Copper build-up in the solder pot and the limiting thickness of Cu₆Sn₅

Student: I have a Cu₆Sn₅ layer on a copper pad held in a solder fountain. It grows by diffusion and dissolves into the melt, so its thickness h obeys dh/dt = K/h − b. The notes say that it approaches K/b. But the dissolved copper goes into the same pot. Why may b stay constant?

Lecturer: That is the assumption to examine. Let us first see what it gives. K is the growth constant, defined so that a layer without dissolution follows h² = 2Kt. The dissolution rate b is the compound thickness lost per unit time. With b constant and h = 0 at t = 0, separating the variables gives

dt = h dh/(K − bh),
t = −h/b − (K/b²) ln(1 − bh/K).

The logarithm diverges as h → K/b, so the layer approaches that thickness as t → ∞.

Student: And the constant undersaturation enters when you separate the variables?

Lecturer: Yes. Let D be the copper deficit of the melt: its saturation concentration minus its actual concentration, both in mass per volume. I take b = βD, with β fixed by a steady flow and a steady temperature. If D changes, b depends on t, and h and t no longer separate.

Student: At the plateau the layer stops changing. Doesn't D stop changing there too?

Lecturer: No. At the plateau, growth and dissolution cancel in the thickness, but copper still passes from the pad through the layer into the melt. What loads the melt is b, not the net rate dh/dt.

Write ρ for the mass of copper per volume of compound, and H for the melt volume divided by the wetted copper area. Assume that the pump keeps the pot uniform, that H is fixed, and that no solder is added or removed. The copper balance per unit area is then

H dD/dt = −ρb = −ρβD.

With D₀ and b₀ = βD₀ at the start, the solution is

D = D₀ e^(−t/τ), b = b₀ e^(−t/τ), τ = HD₀/(ρb₀).

The thickness h has dropped out of this balance, so the dissolution rate is known before we solve for the layer.

Student: Then I can repair the result in one line. I replace b by b(t) and get a plateau K/b(t) = (K/b₀) e^(t/τ).

Lecturer: That is the thickness at which growth and dissolution balance at time t. The layer needs time to follow it, so we have to solve the growth equation. Use the scaled variables

x = b₀h/K, s = b₀²t/K, ε = K/(b₀²τ).

The equation becomes

dx/ds = 1/x − e^(−εs), x(0) = 0.

Student: What does ε mean physically?

Lecturer: Insert τ:

ε = (K/b₀)ρ/(HD₀).

The numerator is the copper held in a layer of the limiting thickness, per unit area. The denominator is the copper that the melt can still take up, per unit area. Constant undersaturation is the case ε = 0.

Student: So the first correction is the term proportional to ε.

Lecturer: Yes, at fixed s. Put x = x₀ + εx₁ and expand both terms on the right:

1/x = 1/x₀ − εx₁/x₀² + …
e^(−εs) = 1 − εs + …

Order zero is the old problem, dx₀/ds = 1/x₀ − 1. Order one is

dx₁/ds = s − x₁/x₀².

The source term s is positive: the weaker dissolution thickens the layer. The other term has the opposite sign to x₁ and pulls the thickness back towards the unperturbed x₀, because growth, 1/x, is slower for a thicker layer.

Student: You have x₀ only through s(x₀), not as an elementary function of s. How do you integrate the second equation?

Lecturer: Use the unperturbed thickness as the clock. Call it y = x₀. Then

s = −y − ln(1 − y), ds = y dy/(1 − y).

Without its source, the equation for x₁ reads dx₁/dy = −x₁/[y(1 − y)], which is solved by (1 − y)/y. Now write x₁ = g(y)(1 − y)/y and restore the source. This leaves

dg/dy = s y²/(1 − y)².

Student: What fixes the integration constant?

Lecturer: The start. The factor (1 − y)/y diverges at y = 0, while x₁ must vanish there, so g(0) = 0. Hence

x₁ = [(1 − y)/y] ∫₀^y [−z − ln(1 − z)] z²/(1 − z)² dz.

With q = 1 − y, the remaining fraction of the way to the old plateau, the integral gives

x₁ = [−2 − ln q + q/2 − 3q ln q − q (ln q)² + 2q² + q² ln q − q³/2]/(1 − q).

The corrected thickness at a given time is therefore

h = (K/b₀)(1 − q + εx₁), with q − 1 − ln q = b₀²t/K.

Student: Can I check that against my moving plateau?

Lecturer: Take s large while εs stays small. Then q → 0, so s → −1 − ln q and x₁ → −2 − ln q. Together these give

x₁ → s − 1.

Your replacement gives e^(εs) = 1 + εs + …, so its first correction is s. The difference is one unit of s, which is the time K/b₀². To this order the layer has the balance thickness that belonged to the melt a time K/b₀² earlier.

The plot below shows x₁ against s, together with the correction s from your moving plateau and the late form s − 1; in these scaled variables no other parameter has to be fixed. The layer's correction starts from zero, stays below yours and settles onto the line s − 1.

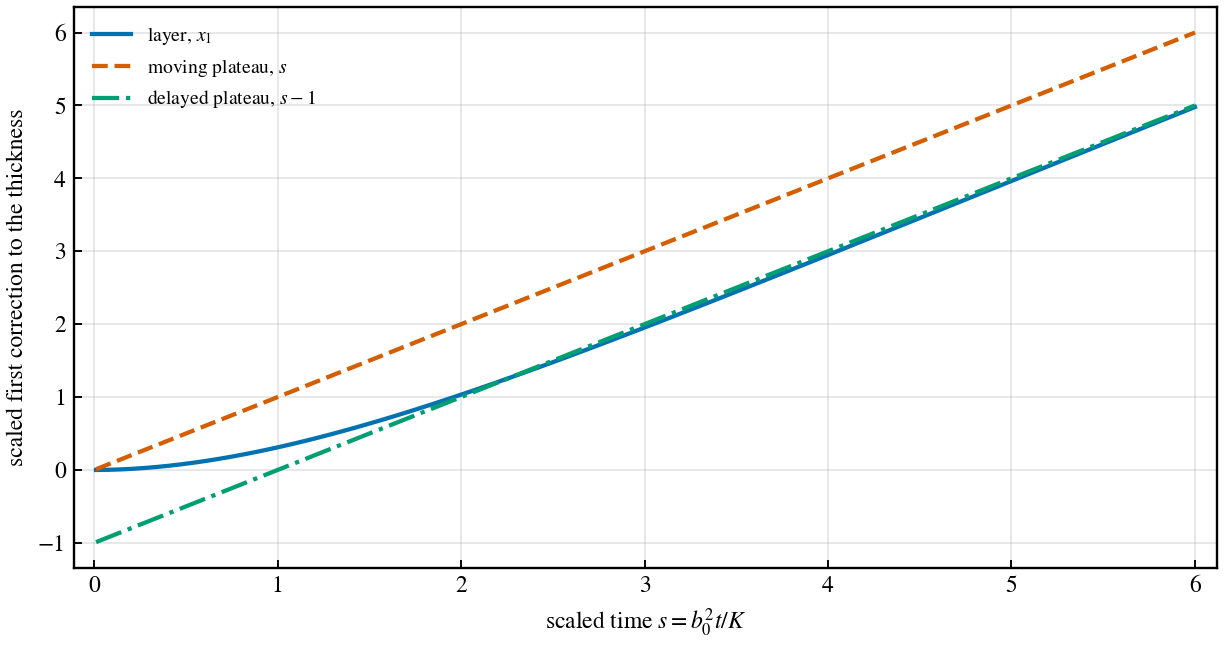

Student: Then the plateau drifts. Does it at least settle somewhere higher?

Lecturer: Not in this model, as long as the pad still supplies copper. Suppose that h stayed below some finite M for ever. Since b decays to zero, it eventually falls below K/(2M). From then on

dh/dt > K/M − K/(2M) = K/(2M),

and h would grow past M. That contradicts the supposition. A finite limit requires dissolution that does not die out, and a closed pot does not provide it.

Student: That sounds serious. So the old result is useless for rework?

Lecturer: That depends on ε and on the contact time, so let us put in numbers. Take a pot of 2000 cm³, a wetted copper area of 10 cm² and a contact of 30 s. For the model I assume K = 100000 nm²/s, b₀ = 100 nm/s, a compound density of 8 g/cm³ and an initial deficit D₀ = 0.05 g/cm³. The thicknesses that follow are results of this model.

Student: And ρ?

Lecturer: It follows from the formula Cu₆Sn₅ and the assumed density. With atomic masses of 63.546 amu for copper and 118.71 amu for tin, the copper mass fraction is 0.391, so ρ = 3.13 g/cm³. The pot gives H = 200 cm. Then

K/b₀ = 1000 nm,
K/b₀² = 10 s,
τ = 3.20 × 10⁵ s,
ε = 3.13 × 10⁻⁵.

Student: The contact lasts longer than K/b₀² but is far shorter than τ.

Lecturer: Here s = 3. The implicit equation gives q = 0.0187, and the closed form gives x₁ = 1.95. With constant undersaturation the layer is 981 nm thick. The first correction adds

ε x₁ K/b₀ = 0.0611 nm,

a fraction 6.23 × 10⁻⁵ of that thickness.

Student: My moving plateau would have given a shift of εsK/b₀.

Lecturer: That is 0.0939 nm, which is larger than the derived shift because it leaves out the delay. There is a second comparison to make. After this contact the uncorrected layer is still 18.7 nm short of K/b₀. That gap is 305 times the correction. For this single contact, the unfinished approach to the plateau matters more than the copper added to the pot.

Student: But you chose a big pot. What if the solder is confined?

Lecturer: Keep the other parameters and reduce H. Since ε is proportional to 1/H, so is the first correction. It reaches 1/100 of the uncorrected thickness at

H = 100 (K/b₀)ρx₁/[D₀(1 − q)] = 12.5 mm.

So the quantity to compare is melt volume per wetted area, not pot volume alone.

Student: I also don't rework one board. I use the same pot again and again, with a fresh pad each time.

Lecturer: Then the layer starts again from zero, but the deficit does not. Let every contact have the same area and duration t_c, with the same premises for the pot. After m contacts,

D = D₀ e^(−m t_c/τ).

If the undersaturation is then held at this value, the limiting thickness is

K/b = (K/b₀) e^(m t_c/τ).

It has risen by 1/10 when m = (τ/t_c) ln(11/10). In this model the first whole number of contacts that reaches this rise is 1016.

Student: So within one contact I may use constant undersaturation, but I should update its value between contacts?

Lecturer: For these parameters, yes. One contact uses up a fraction 1 − e^(−t_c/τ) = 9.39 × 10⁻⁵ of the deficit. The layer formed in that contact barely notices: its thickness changes by the 0.0611 nm we found. The pot keeps the sum of all contacts, and the next limiting thickness must be calculated from the deficit that remains.

Student: Then the statement I should write down is this. K/b is the limit at a held undersaturation. In a closed, mixed pot the first correction to the thickness is εx₁K/b₀, where ε compares the copper in the limiting layer with the copper the melt can still accept.

Lecturer: Yes, and at late times with εs still small, that correction becomes

(K/b₀)(t − K/b₀²)/τ.

The factor 1/τ gives the drift of the balance thickness, and the subtracted K/b₀² is the delay with which the layer follows it.